# Mack dissolution rate: limits, crossovers and scaling

## 1. The rate law

We model a positive diazonaphthoquinone (DNQ)-novolac resist in aqueous tetramethylammonium hydroxide (TMAH). Let $m$ be the fraction of DNQ inhibitor left after exposure and $x=1-m$ the converted fraction. The premises are:

- The surface is planar, the temperature is constant, and the developer concentration at the surface is in steady state.
- Developer reaches the surface with flux $k_D(D-D_s)$, where $D$ and $D_s$ are its bulk and surface concentrations.
- The surface reaction consumes it with flux $k_RD_sx^n$. The initial DNQ concentration is absorbed into $k_R$, so $k_D$ and $k_R$ are both velocities.
- Each mole of developer consumed removes a volume $v$ of resist.
- The parameters $k_D$, $k_R$, $v$ and $n$ are independent of $m$, $D$ and depth, and $n>1$ unless stated otherwise.

Equating the two fluxes gives $D_s=Da/(a+x^n)$ with $a=k_D/k_R$. The surface recedes at $r=vk_RD_sx^n$. With the transport velocity $R_D=vk_DD$ and the kinetic velocity $R_K=vk_RD=R_D/a$,

$$r=R_D\,\frac{x^n}{a+x^n},\qquad \frac1r=\frac1{R_D}+\frac1{R_Kx^n}.\tag{1}$$

The two steps add as resistances in series. Define $R_{\max}$ as the value of $r$ at $x=1$, so that $R_{\max}=R_D/(a+1)$. Equation (1) vanishes for unexposed resist, and a constant empirical floor $R_{\min}$ is added as a further premise. The result is the Mack rate

$$R=R_{\max}\,\frac{(a+1)(1-m)^n}{a+(1-m)^n}+R_{\min}.\tag{2}$$

In this convention fully exposed resist dissolves at $R_{\max}+R_{\min}$.

Differentiating twice gives

$$\frac{d^2R}{dm^2}=R_D\,\frac{na\,x^{n-2}\left[(n-1)a-(n+1)x^n\right]}{(a+x^n)^3}.$$

The threshold $m_{\rm th}=1-x_{\rm th}$ is defined as the inflection point, where the bracket changes sign:

$$a=\frac{n+1}{n-1}\,(1-m_{\rm th})^n.\tag{3}$$

For $0<n\le1$ the bracket is negative at every $x>0$, so there is no threshold.

## 2. Dimensional analysis

The five quantities $r$, $k_D$, $k_R$, $D$ and $v$ are built from two independent dimensions, velocity and concentration. By the Buckingham theorem they form three groups, $r/k_D$, $a$ and $vD$, which join the pure numbers $x$ and $n$. The flux balance is linear in $D$, so $r/k_D$ is proportional to $vD$. Equation (1) merges $a$, $x$ and $n$ into one Damköhler number:

$$\mathrm{Da}=\frac{k_Rx^n}{k_D}=\frac{x^n}{a},\qquad \frac r{R_D}=\frac{\mathrm{Da}}{1+\mathrm{Da}},\qquad \frac{D_s}{D}=\frac1{1+\mathrm{Da}}.\tag{4}$$

Curves for different $a$, $n$ and $D$ therefore coincide when $r/R_D$ is plotted against $\mathrm{Da}$. The floor adds one more group, $\varepsilon=R_{\min}/R_D$.

The logarithmic sensitivities show which step controls the rate:

$$\frac{\partial\ln r}{\partial\ln k_R}=\frac1{1+\mathrm{Da}},\qquad \frac{\partial\ln r}{\partial\ln k_D}=\frac{\mathrm{Da}}{1+\mathrm{Da}}.$$

Doubling $k_D$ multiplies $r$ by $2(1+\mathrm{Da})/(2+\mathrm{Da})$. Doubling $D$ doubles $r$ and leaves $\mathrm{Da}$ and $m_{\rm th}$ unchanged.

## 3. Small and large Damköhler number

Expanding Eq. (4) as a geometric series on either side of $\mathrm{Da}=1$ gives

$$r=R_Kx^n\left[1-\mathrm{Da}+O(\mathrm{Da}^2)\right]\qquad(\mathrm{Da}\ll1),$$

$$r=R_D\left[1-\mathrm{Da}^{-1}+O(\mathrm{Da}^{-2})\right]\qquad(\mathrm{Da}\gg1).$$

The first regime is **reaction-limited**: $D_s$ is close to $D$ and $r$ is a power law in $x$. The second is **transport-limited**: the surface is depleted of developer and the leading term is independent of exposure. The leading terms exceed $r$ by the factors $1+\mathrm{Da}$ and $1+\mathrm{Da}^{-1}$. The two-term forms fall short of $r$ by the fractions $\mathrm{Da}^2$ and $\mathrm{Da}^{-2}$.

Three points organise the curve.

- **Transport crossover.** The leading terms meet at $\mathrm{Da}=1$, that is at $x_c=a^{1/n}$, where $r=R_D/2$.
- **Inflection.** Equation (3) gives $\mathrm{Da}=(n-1)/(n+1)$ and $r=R_D(n-1)/(2n)$. The threshold thus lies on the reaction-limited side of the crossover.
- **Floor crossover.** For $\varepsilon<1$, setting $r=R_{\min}$ gives $\mathrm{Da}=\varepsilon/(1-\varepsilon)$, or $x_f=[a\varepsilon/(1-\varepsilon)]^{1/n}$.

For $a<1$ and $\varepsilon<1/2$, increasing exposure carries the resist through floor, reaction and transport control in that order. The reaction-controlled window spans the ratio $x_c/x_f=[(1-\varepsilon)/\varepsilon]^{1/n}$, which is independent of $a$.

## 4. Small and large $a$

At fixed $n$, the parameter $a$ sets the normalised shape $f=r/R_{\max}=(a+1)x^n/(a+x^n)$.

For $a\gg1$, $\mathrm{Da}\le1/a$ is small at every exposure. Expanding $f=x^n(1+1/a)/(1+x^n/a)$ gives

$$f=x^n\left[1+\frac{1-x^n}{a}+O(a^{-2})\right],\qquad R_{\max}=R_K\left[1-\frac1a+O(a^{-2})\right].$$

For $a\to0$ at fixed $x>0$, expanding $f=(1+a)/(1+a/x^n)$ gives

$$f=1-a\,(x^{-n}-1)+O(a^2),\qquad R_{\max}=R_D\left[1-a+O(a^2)\right].$$

This expansion requires $a\ll x^n$. It describes a plateau above $x_c$, and the rise to that plateau moves toward $x=0$ as $a^{1/n}$.

The condition $x\le1$ divides the range of $a$ into three parts:

| Range | Inflection | Transport crossover |
|---|---|---|
| $a<1$ | $0<m_{\rm th}<1$ | reached |
| $1<a<(n+1)/(n-1)$ | $0<m_{\rm th}<1$ | not reached |
| $a>(n+1)/(n-1)$ | $m_{\rm th}<0$, curve convex throughout | not reached |

## 5. Small and large reaction order

**Order close to one.** Put $n=1+\eta$ with $\eta\ll1$, so that Eq. (3) reads $x_{\rm th}^{1+\eta}=a\eta/(2+\eta)$. Taking the logarithm and expanding at fixed $a$ gives

$$x_{\rm th}=\frac{a\eta}{2}\left[1-\eta\left(\ln\frac{a\eta}{2}+\frac12\right)+O(\eta^2\ln^2\eta)\right].$$

The inflection leaves the curve through the unexposed end, $m_{\rm th}\to1$. If $m_{\rm th}$ is held fixed instead, $a\simeq2x_{\rm th}/\eta$ diverges, and the large-$a$ result gives the straight line $f\to x$.

**Large order.** Hold $m_{\rm th}$ fixed between 0 and 1. Since $\ln[(n+1)/(n-1)]=2/n+O(n^{-3})$,

$$\frac{x_c}{x_{\rm th}}=\left(\frac{n+1}{n-1}\right)^{1/n}=1+\frac2{n^2}+O(n^{-4}).$$

The slope is $dr/dx=nR_D\mathrm{Da}/[x(1+\mathrm{Da})^2]$. Its maximum, at the inflection, is

$$\left.\frac{dr}{dx}\right|_{\rm th}=\frac{nR_D}{4x_{\rm th}}\left(1-\frac1{n^2}\right).$$

The rate $r$ rises from $R_D/10$ to $9R_D/10$ between $\mathrm{Da}=1/9$ and $\mathrm{Da}=9$, and both are reached if $9a\le1$. The width of this rise is

$$\Delta x=2x_c\sinh\frac{\ln9}{n}=\frac{2x_c\ln9}{n}\left[1+\frac{(\ln9)^2}{6n^2}+O(n^{-4})\right].$$

As $n\to\infty$, $a$ vanishes and Eq. (2) becomes a step of height $R_{\max}$ at $m_{\rm th}$. The width shrinks as $1/n$, while the gap between threshold and crossover shrinks as $1/n^2$.

## 6. Dose, floor and contrast

Take first-order exposure kinetics, $m=e^{-u}$ with $u=CE$, where $E$ is the local dose and $C$ a constant. A conversion $x$ then requires the dose $E=-\ln(1-x)/C$.

For $u\to0$, $x=u[1-u/2+O(u^2)]$ and

$$r=R_Ku^n\left[1-\frac{nu}{2}+O(u^2)+O(u^n/a)\right].$$

For $u\to\infty$, $x^n=1-ne^{-u}+O(e^{-2u})$. The derivative of $f$ with respect to $x^n$ is $a/(a+1)$ at $x=1$, so

$$r=R_{\max}\left[1-\frac{na}{a+1}\,e^{-u}+O(e^{-2u})\right].$$

Define the local contrast as $\gamma=d\ln R/d\ln E$. Applying the chain rule to $R/R_D=\varepsilon+\mathrm{Da}/(1+\mathrm{Da})$ gives

$$\gamma=n\,g\,S,\qquad g=\frac{u}{e^u-1},\qquad \frac1S=1+2\varepsilon+\frac{\varepsilon}{\mathrm{Da}}+(1+\varepsilon)\mathrm{Da}.\tag{5}$$

Here $g=d\ln x/d\ln u<1$ expresses the exhaustion of the inhibitor, and $S=d\ln R/d\ln\mathrm{Da}$. The floor reduces $S$ at small $\mathrm{Da}$, and transport reduces it at large $\mathrm{Da}$. The minimum of $1/S$ lies at $\mathrm{Da}=\sqrt{\varepsilon/(1+\varepsilon)}$, which bounds the contrast at every dose:

$$\gamma<nS_{\max},\qquad S_{\max}=\left(\sqrt{1+\varepsilon}-\sqrt\varepsilon\right)^2.$$

Expanding the square roots gives

$$S_{\max}=1-2\sqrt\varepsilon+O(\varepsilon)\quad(\varepsilon\ll1),\qquad S_{\max}=\frac1{4\varepsilon}\left[1-\frac1{2\varepsilon}+O(\varepsilon^{-2})\right]\quad(\varepsilon\gg1).$$

Between these regimes the bound falls to $n/2$ at $\varepsilon=1/8$.

The peak of $\gamma$ itself also depends on $g=1-x/2+O(x^2)$. When $x$, $\mathrm{Da}$ and $\varepsilon/\mathrm{Da}$ are all small, Eq. (5) becomes

$$1-\frac\gamma n\simeq\frac x2+\frac{\varepsilon a}{x^n}+\frac{x^n}{a}.$$

As $\varepsilon\to0$ at fixed $a$ and $n>1$, the peak moves to $x\to0$, where the last term is of higher order than the first. Minimising the sum of the first two terms gives

$$x_p\simeq(2n\varepsilon a)^{1/(n+1)},\qquad \gamma_{\rm peak}\simeq n-\frac{n+1}{2}\,(2n\varepsilon a)^{1/(n+1)}.$$

The peak contrast therefore approaches $n$ with a deficit proportional to $\varepsilon^{1/(n+1)}$.

## 7. Thin and thick films

Take a uniformly illuminated film of thickness $L$ with a constant absorption coefficient $\alpha$ and no reflections, so that $u=u_0e^{-\alpha z}$ at depth $z$. A front moving downward at the local rate clears the film in the time $t=\int_0^L dz/R$.

Because $d\ln R/dz=-\alpha\gamma$, expanding the integrand about the top surface gives, for $\alpha L\ll1$,

$$t=\frac{L}{R_0}\left[1+\frac{\gamma_0\alpha L}{2}+O(\alpha^2L^2)\right],$$

where $R_0$ and $\gamma_0$ are evaluated at $u_0$.

Let $u_c$ and $u_f$ be the values of $u$ at $x_c$ and $x_f$. If $u_0>u_c>u_f$, the front leaves transport control at the depth $z_c=\alpha^{-1}\ln(u_0/u_c)$ and enters floor control at $z_f=\alpha^{-1}\ln(u_0/u_f)$. For $L\to\infty$, inserting the low-dose form of $r$ into $dt/dL=1/R$ gives

$$\frac{dt}{dL}\simeq\frac1{R_{\min}}\left[1-\frac{R_Ku_0^n}{R_{\min}}\,e^{-n\alpha L}\right].$$

The approach to the floor has the length scale $1/(n\alpha)$, shorter than the absorption length by the factor $n$.

## 8. Numbers for a model i-line resist

The developer is 0.26 N TMAH, counted as $D$ = 0.26 mol/L. The following parameters are assumed, and all results below belong to this model:

- $R_{\max}$ = 100 nm/s and $R_{\min}$ = 0.1 nm/s
- $n$ = 5 and $m_{\rm th}$ = 0.5
- $v$ = 200 cm³/mol
- $C$ = 0.015 cm²/mJ and $\alpha$ = 0.3 µm⁻¹ at the i-line

Equation (3) gives $a$ = 0.0469, so $R_D$ = 105 nm/s, $R_K$ = 2.23 µm/s and $\varepsilon$ = 9.55 × 10⁻⁴. With $vD$ = 0.0520, the coefficients are $k_D$ = 2.01 µm/s and $k_R$ = 42.9 µm/s.

In the table, the contrast peak is found by maximising Eq. (5) numerically.

| Point | $m$ | $E$ (mJ/cm²) | $\mathrm{Da}$ | $R$ (nm/s) | $\gamma$ |
|---|---|---|---|---|---|
| Floor crossover | 0.865 | 9.67 | 9.56 × 10⁻⁴ | 0.200 | 2.32 |
| Contrast peak | 0.758 | 18.5 | 0.0178 | 1.93 | 4.04 |
| Inflection | 0.5 | 46.2 | 0.667 | 42.0 | 2.07 |
| Transport crossover | 0.458 | 52.1 | 1 | 52.4 | 1.65 |
| Full exposure | 0 | $\infty$ | 21.3 | 100.1 | 0 |

The contrast peaks at a lower dose than the inflection, where $dr/dx$ reaches its maximum of 251 nm/s. The reaction-controlled window spans $x_c/x_f$ = 4.02. The leading power law is within one tenth of $r$ for $m$ above 0.658, and the constant $R_D$ is within one tenth of $r$ for $m$ below 0.141. Doubling $k_D$ multiplies $r$ by 1.91 at full exposure and by 1.009 at the dose of the contrast peak.

The Mack rate $R$ rises from the floor $R_{\min}$, follows the reaction limit $R_Kx^n$ and levels off just below the transport limit $R_D$ as the converted fraction $x$ grows. The plot shows Eq. (2) and these three limits on logarithmic axes for $n$ = 5, $a$ = 0.0469 and $\varepsilon$ = 9.55 × 10⁻⁴. The straight line of the reaction limit crosses the floor near $x_f$ = 0.135 and meets $R_D$ at $x_c$ = 0.542, marking the two ends of the reaction-controlled window.

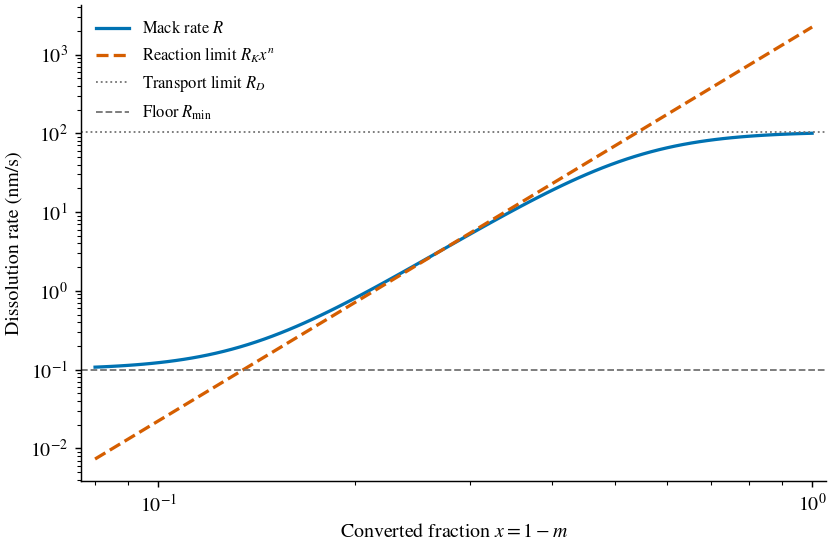

For a film with $L$ = 1 µm and a dose of 100 mJ/cm² at its top, $u_0$ = 1.50, $R_0$ = 89.9 nm/s and $\gamma_0$ = 0.306. The crossover depths are $z_c$ = 2.17 µm and $z_f$ = 7.79 µm. Both exceed $L$, so the whole film develops with $\mathrm{Da}>1$.

For these parameters the expansions compare with the full formulas as follows:

| Quantity | Leading term | With first correction | Full formula |
|---|---|---|---|
| $x_c/x_{\rm th}$ | 1 | 1.080 | 1.084 |
| $\Delta x$ | 0.4766 | 0.4919 | 0.4921 |
| $S_{\max}$ | 1 | 0.938 | 0.940 |
| $\gamma_{\rm peak}$ | 5 | 4.17 | 4.04 |
| Clearing time (s) | 11.12 | 11.63 | 11.84 |